\appendix
\section{Scaling of the second explosion limit of hydrogen}

\subsection{Model and threshold}

A furnace exhaust is modelled as an isothermal ideal gas at rest in a long tube of radius $r$, at pressure $p$ and temperature $T$, with fixed mole fractions $x_i$ and concentrations $[i]=x_ip/RT$. The radicals undergo five reactions, with pseudo-first-order rates
\begin{equation}
\begin{array}{ll}
\mathrm{H+O_2\to OH+O}, & b=k_b[\mathrm{O_2}],\\
\mathrm{O+H_2\to OH+H}, & u=k_u[\mathrm{H_2}],\\
\mathrm{OH+H_2\to H_2O+H}, & v=k_v[\mathrm{H_2}],\\
\mathrm{H+O_2+M\to HO_2+M}, & q=k_t[\mathrm{O_2}]\sum_i a_i[i],\\
\mathrm{HO_2+H_2\to H_2O_2+H}, & g=k_g[\mathrm{H_2}].
\end{array}
\end{equation}
The third-body efficiencies $a_i$ are constants relative to nitrogen. H$_2$O$_2$ is inert, and O and OH react where they form. H and HO$_2$ diffuse to an absorbing wall with composition-independent coefficients $D,D'\propto1/p$. Their lowest radial mode decays at rates $w=j^2D/r^2$ and $w'=j^2D'/r^2$, where $j$ is the first zero of the Bessel function $J_0$. Explosion means exponential growth of the radicals.

For a mode with growth rate $\lambda$, eliminating O, OH and HO$_2$ from the rate equations gives
\begin{equation}
\lambda+b+q+w=\frac{ub}{\lambda+u}+\frac{vb(\lambda+2u)}{(\lambda+u)(\lambda+v)}+\frac{gq}{\lambda+g+w'} .
\end{equation}
The couplings between radicals are non-negative, so the dominant $\lambda$ is real (Perron--Frobenius theorem). For $\lambda\ge0$ the left side rises and the right side falls, so the condition for a positive root is
\begin{equation}\label{eq:crit}
2b>w+\frac{qw'}{g+w'} .
\end{equation}
For $w=g=0$ the threshold is $2k_b=k_t\sum_i a_i[i]$, and the gas explodes below
\begin{equation}\label{eq:p2}
p_2=\frac{2k_bRT}{k_tA},\qquad A=\sum_i a_ix_i .
\end{equation}

\subsection{Dimensionless groups}

The ratio $k_b/k_t$ is a concentration, so $p_2$ contains no length. Put $y=p/p_2$ and evaluate $w/2b$ and $g/w'$ at $p_2$:
\begin{equation}
\epsilon=\frac{j^2(pD)RT}{2k_bx_{\mathrm{O_2}}p_2^2r^2},\qquad
\eta=\frac{k_gx_{\mathrm{H_2}}p_2^2r^2}{j^2(pD')RT}.
\end{equation}
Since $b,g\propto p$ and $q\propto p^2$, condition~\eqref{eq:crit} becomes
\begin{equation}\label{eq:scaled}
(1+\eta y^2)(1-\epsilon/y^2)>y .
\end{equation}
By Descartes' rule, equality has at most three positive roots: the first, second and third limits. Iteration about $y=1$ gives, through second order,
\begin{equation}\label{eq:series}
y_{\mathrm{II}}\simeq1+\eta-\epsilon+2\eta^2-\epsilon\eta-2\epsilon^2 .
\end{equation}
Equation~\eqref{eq:p2} is thus the leading term for $\epsilon,\eta\ll1$. The first-order corrections cancel at the radius $r_*=r(\epsilon/\eta)^{1/4}$; to this order, narrower tubes lower the limit and wider tubes raise it.

For $\eta=0$ the limits obey
\begin{equation}
\epsilon=y^2(1-y)=\tfrac{4}{27}-(y-\tfrac23)^2-(y-\tfrac23)^3 .
\end{equation}
At small $\epsilon$ the first limit is $y_{\mathrm I}\simeq\sqrt\epsilon+\epsilon/2$. It merges with the second at $\epsilon=4/27$, $y=2/3$; at larger $\epsilon$ no pressure is explosive.

For $\epsilon=0$,
\begin{equation}
y_{\mathrm{II,III}}=\frac{1\mp\sqrt{1-4\eta}}{2\eta},
\end{equation}
so $y_{\mathrm{III}}\simeq1/\eta-1$ at small $\eta$. These limits merge at $\eta=1/4$, $y=2$; at larger $\eta$ every pressure is explosive.

\subsection{Dilution}

Add $z$ moles of an unreactive diluent of efficiency $a_d$ per mole of mixture. Let subscript $0$ denote the undiluted gas and $\rho=a_d/A_0$. Then $A=A_0(1+\rho z)/(1+z)$ and
\begin{equation}\label{eq:dil}
\frac{p_2}{p_{2,0}}=\frac{1+z}{1+\rho z}\simeq
\begin{cases}
1+(1-\rho)z, & z\ll\min(1,1/\rho),\\
\rho^{-1}\left[1+(1-1/\rho)/z\right], & z\gg\max(1,1/\rho).
\end{cases}
\end{equation}
At the crossover $z=1/\rho$ the diluent supplies half the termination. Dilution raises $p_2$ for $\rho<1$ and lowers it for $\rho>1$, but leaves it finite. Both reactant fractions fall as $1/(1+z)$, so
\begin{equation}
\frac{\epsilon}{\epsilon_0}=\frac{\eta_0}{\eta}=\frac{(1+\rho z)^2}{1+z}.
\end{equation}
For $\eta=0$ and $K=4/(27\epsilon_0)>1$, wall loss therefore closes the explosive range at
\begin{equation}\label{eq:zc}
z_c=\frac{K-2\rho+\sqrt{K^2+4\rho(\rho-1)K}}{2\rho^2}\simeq
\begin{cases}
K/\rho^2+1-2/\rho, & K\gg\max(1,\rho^2),\\
\dfrac{\sqrt K-1}{\rho}\Bigl(1+\dfrac{\sqrt K}{2\rho}\Bigr), & \rho^2\gg K.
\end{cases}
\end{equation}
For large $K$ the required dilution crosses from $\rho^{-2}$ to $\rho^{-1}$ scaling at $\rho\sim\sqrt K$.

\subsection{Temperature}

Assume $k_b=B_be^{-\theta_b/T}$, $k_g=B_ge^{-\theta_g/T}$, $k_t\propto1/T$ and $pD,pD'\propto T^{3/2}$. Then
\begin{equation}
p_2\propto\frac{T^2}{A}e^{-\theta_b/T},\qquad
\epsilon\propto T^{-3/2}e^{3\theta_b/T},\qquad
\eta\propto T^{3/2}e^{-(2\theta_b+\theta_g)/T}.
\end{equation}
The slope $d\ln p_2/d\ln T=2+\theta_b/T$ is dominated by activation below $T=\theta_b/2$ and by the power law above it. Cooling increases $\epsilon$ and heating increases $\eta$, so the premise $\epsilon,\eta\ll1$ of Eq.~\eqref{eq:series} holds at most within a temperature window.

\subsection{Hydrogen in air in a hot exhaust}

Take $T_e=800$~K, $p_e=100$~kPa, $r=2.5$~cm and a hydrogen mole fraction of 0.1 in air (oxygen fraction 0.21, the rest nitrogen). The following parameters are assumed, and all results are the model's: $B_b=2 \times 10^{14}$ and $B_g=3 \times 10^{13}$~cm$^3$\,mol$^{-1}$\,s$^{-1}$; $\theta_b=8500$~K and $\theta_g=13000$~K; $k_t(T_e)=5 \times 10^{15}$~cm$^6$\,mol$^{-2}$\,s$^{-1}$; $D=6$ and $D'=1$~cm$^2$\,s$^{-1}$ at $T_e$ and $p_e$; $a_{\mathrm{H_2}}=2.5$ and $a_{\mathrm{O_2}}=0.8$.

Undiluted, $A_0=1.11$, $p_{2,0}=11.63$~kPa, $\epsilon_0=0.0149$, $\eta_0=0.0577$ and $r_*=1.78$~cm. Equation~\eqref{eq:scaled} places the limits at 1.52, 12.20 and 189~kPa; Eq.~\eqref{eq:series} gives 12.19~kPa for the second. At $p_e$ the exhaust lies between the second and third limits, so pumping it down carries it into the explosive range.

The table lists pressures at $z=0.1$ for assumed diluent efficiencies, with $p_{\mathrm{II}}=y_{\mathrm{II}}p_2$ from Eq.~\eqref{eq:scaled}, and $z_c$ from Eq.~\eqref{eq:zc} with $K=9.96$.
\begin{center}
\begin{tabular}{lccccc}
\hline
Diluent & $a_d$ & $\rho$ & $p_2$ (kPa) & $p_{\mathrm{II}}$ (kPa) & $z_c$\\
\hline
Argon & 0.5 & 0.450 & 12.2 & 12.8 & 45.8\\
Nitrogen & 1 & 0.899 & 11.7 & 12.2 & 11.1\\
Steam & 12 & 10.8 & 6.15 & 5.83 & 0.232\\
\hline
\end{tabular}
\end{center}
Argon and nitrogen raise $p_2$, whereas steam lowers it.

For the undiluted gas, the crossovers $\epsilon=4/27$ and $\eta=1/4$ fall at 748 and 831~K. Equation~\eqref{eq:p2} reaches $p_e$ at 961~K, where $\eta=41$ violates its premise. Condition~\eqref{eq:scaled} makes the exhaust at $p_e$ explosive at the lower temperature of 817~K, through the third limit.

The threshold temperature of the undiluted gas turns twice when plotted against pressure at $r=2.5$~cm, with a minimum near 748~K, where the first and second limits merge, and a maximum near 831~K, where the second and third merge. The gas explodes above this curve, given by condition~\eqref{eq:scaled}, which crosses $T_e$ at the three limits of 1.52, 12.20 and 189~kPa. Equation~\eqref{eq:p2} follows it only along the rising branch between the turns and lies 145~K too high at $p_e$.

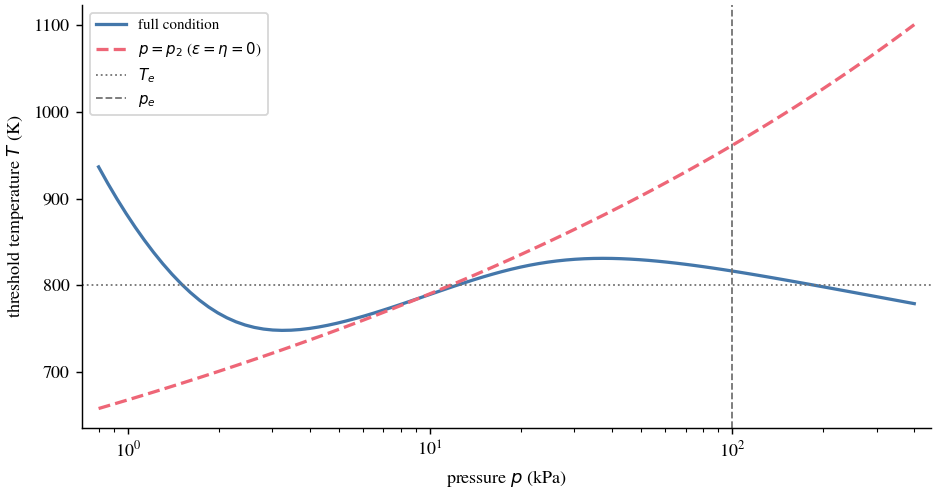

